# Roughening threshold of a stressed solid exchanging atoms with a gas

**Premises.** An isotropic, linearly elastic solid with Young's modulus $E$ and Poisson ratio $\nu$ fills $z<h(x,t)$ at uniform temperature $T$. Write $E'=E/(1-\nu^2)$ and count tension positive. Under a flat surface the stress is $\sigma_{xx}=\sigma$, $\sigma_{yy}=\sigma_y$, with all other components zero. Plane strain means that a disturbance is independent of $y$ and adds nothing to $\varepsilon_{yy}$.

The surface is free of traction, remote boundaries are held fixed, and mechanical equilibrium holds at each instant. The surface free energy $\gamma$ is independent of orientation and strain. Areas and the volume per atom $\Omega$ refer to the unstrained solid. The shape changes by exchange of atoms with the gas; the model has no diffusion along the surface or in the bulk, and no dislocations. The disturbance is a ripple

$$h=\bar h+a\cos kx,\qquad k=\frac{2\pi}{\lambda}>0,\qquad ak\ll1 .$$

## 1. Why the local energy density sets the chemical potential

**Problem.** Adding atoms at one place changes the stress throughout the solid. Show that their chemical potential nevertheless depends on local quantities: the elastic energy density $w$ at the surface and the curvature $\kappa$.

**Solution.** Move the surface outward by a small distance $\delta n(x)$, with the new material continuing the strain of the solid beneath it. An area element $dA$ gains $\delta n\,dA/\Omega$ atoms and the elastic energy $w\,\delta n\,dA$. Its area grows by $\kappa\,\delta n\,dA$, where

$$\kappa=-\frac{h_{xx}}{(1+h_x^2)^{3/2}}$$

is positive on a crest; subscripts on $h$ denote derivatives.

The displacement field also readjusts, by an amount of order $\delta n$. In mechanical equilibrium with a traction-free surface the elastic energy is stationary with respect to displacements, so this readjustment costs energy of order $\delta n^2$. The first-order change of free energy per added atom is therefore

$$\mu_s=\mu_0+\Omega\,(w+\gamma\kappa),\tag{1}$$

where $\mu_0$ belongs to the flat, unstressed solid.

## 2. Where the stress concentration gets its factor 2

**Problem.** Find the stress change caused by the ripple to first order in $a$, measuring $z$ from the mean surface.

**Solution.** To this order the outward normal has components $(-h_x,1)$ along $(x,z)$. Zero traction then requires, at $z=0$,

$$\delta\sigma_{zz}=0,\qquad \delta\sigma_{xz}=\sigma h_x=-\sigma ak\sin kx .$$

Imposing these conditions at $z=0$ instead of on the rippled surface changes them at order $a^2$.

Force balance is satisfied by an Airy function $\phi$, with $\delta\sigma_{xx}=\partial_z^2\phi$, $\delta\sigma_{zz}=\partial_x^2\phi$ and $\delta\sigma_{xz}=-\partial_x\partial_z\phi$. Compatibility of the strains requires $\nabla^4\phi=0$. The solution with the ripple's symmetry that decays into the solid is

$$\phi=(A_0+A_1z)\,e^{kz}\cos kx .$$

The first boundary condition gives $A_0=0$. The shear stress at $z=0$ is then $A_1k\sin kx$, so the second gives $A_1=-\sigma a$. Hence

$$\begin{aligned}
\delta\sigma_{xx}&=-\sigma ak\,(2+kz)\,e^{kz}\cos kx,\\
\delta\sigma_{zz}&=\sigma ak^2z\,e^{kz}\cos kx,\\
\delta\sigma_{xz}&=-\sigma ak\,(1+kz)\,e^{kz}\sin kx .
\end{aligned}\tag{2}$$

At the surface $\sigma_{xx}=\sigma(1-2ak\cos kx)$. The factor 2 comes from differentiating $ze^{kz}$ twice. The magnitude of the stress falls on the crests and rises in the troughs.

## 3. Why the transverse stress drops out

**Problem.** Find the first-order change of $w$ along the surface for arbitrary $\sigma_y$.

**Solution.** To first order, $\delta w$ is the work of the initial stress on the added strain:

$$\delta w=\sigma\,\delta\varepsilon_{xx}+\sigma_y\,\delta\varepsilon_{yy}.$$

Plane strain removes the second term. Through Hooke's law it also fixes $\delta\sigma_{yy}=\nu(\delta\sigma_{xx}+\delta\sigma_{zz})$. At the surface $\delta\sigma_{zz}=0$, so $\delta\varepsilon_{xx}=\delta\sigma_{xx}/E'$, and (2) gives

$$w=w_0-\frac{2\sigma^2}{E'}\,ak\cos kx .\tag{3}$$

The transverse stress survives in the flat-surface value

$$w_0=\frac{\sigma^2+\sigma_y^2-2\nu\sigma\sigma_y}{2E}.$$

A solid with zero total $\varepsilon_{yy}$ has $\sigma_y=\nu\sigma$ and $w_0=\sigma^2/2E'$. A film under equal biaxial stress has $\sigma_y=\sigma$ and $w_0=(1-\nu)\sigma^2/E$. At equal $\sigma$ the ripple term in (3) is the same for both.

## 4. The threshold, obtained twice

**Problem.** Find the wavelength at which crests and troughs have equal chemical potential. Confirm it from the total free energy without using (1).

**Solution.** To first order $\kappa=ak^2\cos kx$. Inserting this and (3) into (1) gives $\mu_s=\mu_0+\Omega w_0+\delta\mu$, with

$$\delta\mu=\Omega\gamma\,k\,(k-k_c)\,a\cos kx,\qquad k_c=\frac{2\sigma^2}{\gamma E'} .\tag{4}$$

For $k<k_c$ an atom has a lower chemical potential on a crest than in a trough. The corresponding wavelengths are those above

$$\boxed{\lambda_c=\frac{2\pi}{k_c}=\frac{\pi\gamma E}{(1-\nu^2)\,\sigma^2}}\tag{5}$$

The stress enters squared, so tension and compression of equal magnitude have the same threshold.

For the second route, note that the ripple conserves volume and leaves the integral of $w_0$ unchanged. The elastic energy per unit projected area therefore changes by $L+W$, where $L$ is linear and $W$ quadratic in the added displacement. Multiplying that displacement by a number $\eta$ gives $\eta L+\eta^2W$. Equilibrium puts the minimum at $\eta=1$, so $L=-2W$ and the net change is $-W$.

The energy density of the added field is

$$\frac{1+\nu}{2E}\Big[(1-\nu)(\delta\sigma_{xx}^2+\delta\sigma_{zz}^2)-2\nu\,\delta\sigma_{xx}\delta\sigma_{zz}+2\,\delta\sigma_{xz}^2\Big].$$

Inserting (2), averaging over $x$ and integrating over depth gives, to order $a^2$,

$$W=\frac{(1+\nu)\sigma^2a^2k^2}{4E}\int_{-\infty}^0\big(6-4\nu+8kz+4k^2z^2\big)e^{2kz}\,dz=\frac{\sigma^2a^2k}{2E'} .$$

The relative gain of area is the mean of $h_x^2/2$, which is $a^2k^2/4$. The free energy per unit projected area thus changes by

$$\Delta F=\frac{\gamma a^2k^2}{4}-\frac{\sigma^2a^2k}{2E'}=\frac{\gamma a^2}{4}\,k\,(k-k_c),$$

which changes sign at the same $k_c$.

## 5. What the gas changes

**Problem.** Let the solid be germanium, and take as the model's exchange reaction

$$\mathrm{Ge(s)+2\,HCl\rightleftharpoons GeCl_2+H_2}.$$

The gas is ideal, uniform and constant in time, so the reaction at the interface limits the rate. Find the motion of the mean surface and the growth rate of the ripple.

**Solution.** The gas offers germanium at the chemical potential $\mu_g=\mu_{\mathrm{GeCl_2}}+\mu_{\mathrm{H_2}}-2\mu_{\mathrm{HCl}}$. With $K$ the equilibrium constant for the flat, unstressed solid,

$$\mu_g=\mu_0+k_BT\ln S,\qquad S=\frac{p_{\mathrm{GeCl_2}}\,p_{\mathrm{H_2}}}{K\,p_{\mathrm{HCl}}^2}.$$

Assume mass-action kinetics: the deposition flux is $j_0S$, and the etching flux is $j_0$ times the activity of the solid. The coefficient $j_0$ is independent of position, orientation, strain and $p_{\mathrm{GeCl_2}}$. The outward normal velocity is

$$v_n=\Omega j_0\left[S-e^{(\mu_s-\mu_0)/k_BT}\right],\tag{6}$$

which vanishes when $\mu_s=\mu_g$.

The height obeys $h_t=v_n\sqrt{1+h_x^2}$, and the square root equals 1 to first order. Expand (6) for $|\delta\mu|\ll k_BT$. The part independent of $x$ is

$$\frac{d\bar h}{dt}=-v_e\,u,\qquad v_e=\Omega j_0S_0,\qquad u=1-\frac{S}{S_0},\qquad S_0=e^{\Omega w_0/k_BT}.\tag{7}$$

The flat stressed solid is in equilibrium at $S=S_0$, and $u$ is the undersaturation relative to that state. The part proportional to $\cos kx$, with (4), is $da/dt=s\,a$, where

$$s(k)=D\,k\,(k_c-k),\qquad D=\frac{v_e\Omega\gamma}{k_BT}.\tag{8}$$

The flat surface is therefore unstable for $\lambda>\lambda_c$ and stable for $\lambda<\lambda_c$. The saturation ratio $S$ decides between net etching and net deposition, but it does not appear in $k_c$.

The form of (8) extends beyond mass action. Expanding any differentiable local law $v_n(\mu_g,\mu_s)$ with $\partial v_n/\partial\mu_s<0$ gives the same $s(k)$, with the positive coefficient $D=-\Omega\gamma\,\partial v_n/\partial\mu_s$ evaluated at the flat surface.

## 6. Which ripple wins, and by how much

**Problem.** Find the fastest growing wavelength. For the rate law (6), find its amplification while the mean surface moves through a distance $d$.

**Solution.** Completing the square in (8) gives

$$s=\frac{Dk_c^2}{4}-D\left(k-\frac{k_c}{2}\right)^2 .$$

The maximum lies at $k_m=k_c/2$, so

$$\boxed{\lambda_m=2\lambda_c},\qquad s_m=\frac{Dk_c^2}{4}.\tag{9}$$

The coefficient $D$ sets the time scale and cancels from the wavelength.

For $u\neq0$, equation (7) says that the distance $d$ takes the time $t=d/(v_e|u|)$. An initial amplitude $a_0$ at the wavelength $\lambda_m$ grows by the factor

$$\frac{a}{a_0}=e^{s_mt}=\exp\!\left(\frac{d}{|u|\,\ell}\right),\qquad \ell=\frac{v_e}{s_m}=\frac{4k_BT}{\Omega\gamma k_c^2}.\tag{10}$$

The flux $j_0$ has cancelled. At $k_m$ the amplitude of $\delta\mu/k_BT$ equals $a/\ell$. On the moving surface the factor $\sqrt{1+h_x^2}$ adds to $h_t$ the second-order term $-v_eu\,h_x^2/2$, whose peak magnitude relative to $s_ma$ is $r=|u|\,a\,k_BT/(2\Omega\gamma)$. The premises of the linearisation are thus $ak_m\ll1$, $a\ll\ell$ and $r\ll1$.

## 7. When a half-space solution describes a film

**Problem.** A film lies coherently on a thick substrate, which compresses it by a misfit strain $\varepsilon_m$ in both in-plane directions. Assume a flat interface, no intermixing, equal elastic constants in film and substrate, and $\gamma$ independent of film thickness. Express the threshold through $\varepsilon_m$.

**Solution.** Hooke's law with $\varepsilon_{xx}=\varepsilon_{yy}=-\varepsilon_m$ and $\sigma_{zz}=0$ gives

$$\sigma=\sigma_y=-\frac{E\,\varepsilon_m}{1-\nu}.$$

This stress exerts no traction on the interface. With equal elastic constants, the field (2) and its displacements are continuous across the interface and satisfy the equations of elasticity on both sides. The solution therefore holds at any film thickness for which the troughs stay above the substrate. Equation (5) becomes

$$\lambda_c=\frac{\pi\gamma\,(1-\nu)}{(1+\nu)\,E\,\varepsilon_m^2}.\tag{11}$$

Because the stress is equal in all in-plane directions, (11) holds for any direction of the ripple.

## 8. Strained Ge on Si in HCl–H₂ at 850 K

**Problem.** Model a germanium film on silicon by the premises of Problems 5 and 7. The compiled stiffnesses of Ge are $C_{11}$ = 129 GPa, $C_{12}$ = 48 GPa and $C_{44}$ = 67 GPa (Råsander 2015, temperature not stated). Assume that their isotropic Voigt average applies to film and substrate at 850 K. The other assumed parameters are:

- misfit $\varepsilon_m$ = 0.04;
- surface free energy $\gamma$ = 1 J/m²;
- volume per atom $\Omega$ = 0.023 nm³;
- exchange flux $j_0$ = 1 nm⁻² s⁻¹.

Find $\lambda_c$, $\lambda_m$ and the growth time $1/s_m$. A film 3 nm thick, with a ripple of amplitude 0.02 nm at $\lambda_m$, is then thinned by 2 nm. Find the amplification for $S$ = 0, 1 and 1.4, set through the GeCl₂ pressure.

**Solution.** All the following values belong to the model. The Voigt bulk and shear moduli are

$$B=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}+3C_{44}}{5},$$

or 75 GPa and 56.4 GPa. They give $E=9BG/(3B+G)$ = 135 GPa and $\nu=(3B-2G)/(6B+2G)$ = 0.199. The film carries a compressive stress of magnitude 6.76 GPa. Equations (11) and (9) give

**$\lambda_c$ = 9.69 nm and $\lambda_m$ = 19.4 nm.**

The stored energy per atom is $\Omega w_0$ = 38.8 meV, against $k_BT$ = 73.2 meV, so $S_0$ = 1.70. A gas with $S=1$, which is in equilibrium with unstressed germanium, therefore etches the strained film.

From (7) and (8), $v_e$ = 0.0391 nm/s and $D$ = 0.0766 nm²/s. The growth time is $1/s_m$ = 124 s, and $\ell$ = 4.85 nm. Equations (7) and (10) then give:

| $S$ | $u$ | Etch rate $v_eu$ (nm/s) | Etch time (s) | $a/a_0$ |
|---|---|---|---|---|
| 0 | 1 | 0.0391 | 51.2 | 1.51 |
| 1 | 0.411 | 0.0161 | 124 | 2.72 |
| 1.4 | 0.176 | 0.00687 | 291 | 10.4 |

The largest final amplitude is 0.208 nm, less than the remaining thickness of 1 nm. It has $ak_m$ = 0.068, $a/\ell$ = 0.043 and $r$ = 0.0093. Each of these is the largest among the three cases and lies below one tenth, so all three cases meet the premises of Problems 6 and 7.

The three gases share the threshold, the fastest wavelength and its growth rate. For the same removed depth, the gas closest to equilibrium with the strained film needs the longest time and leaves the largest ripple.

The amplification curves of all three gases cross $a/a_0=1$ at $\lambda_c$ = 9.69 nm and peak at $\lambda_m$ = 19.4 nm, while the peak rises from 1.51 at $S$ = 0 to 10.4 at $S$ = 1.4. They show $a/a_0=e^{s(k)t}$ against wavelength, with $s(k)$ from (8) and $t$ the time each gas needs to remove 2 nm of the film at 850 K and $\varepsilon_m$ = 0.04. Below $\lambda_c$ the order is reversed, because a longer etch also gives a stable ripple more time to decay.

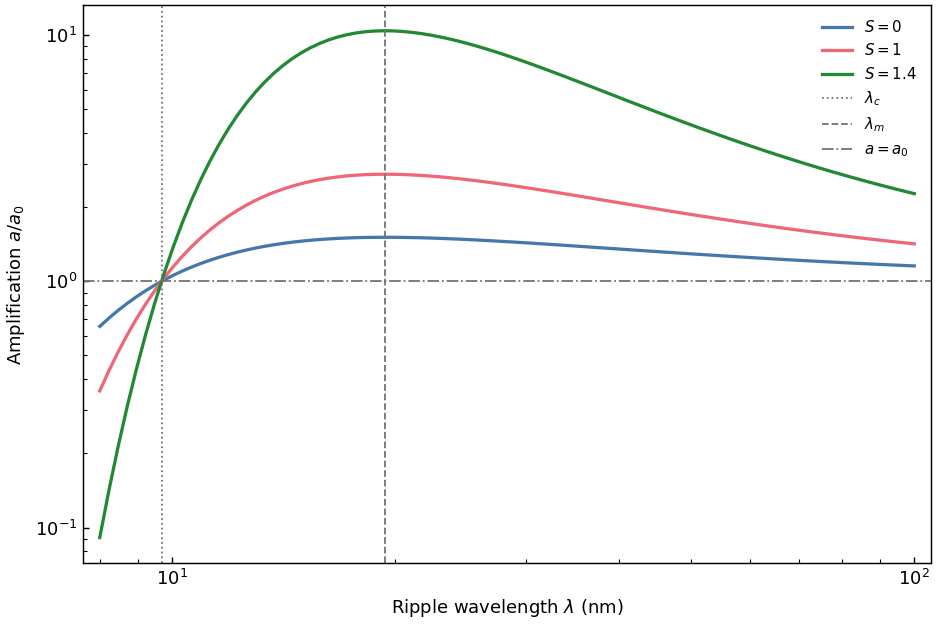

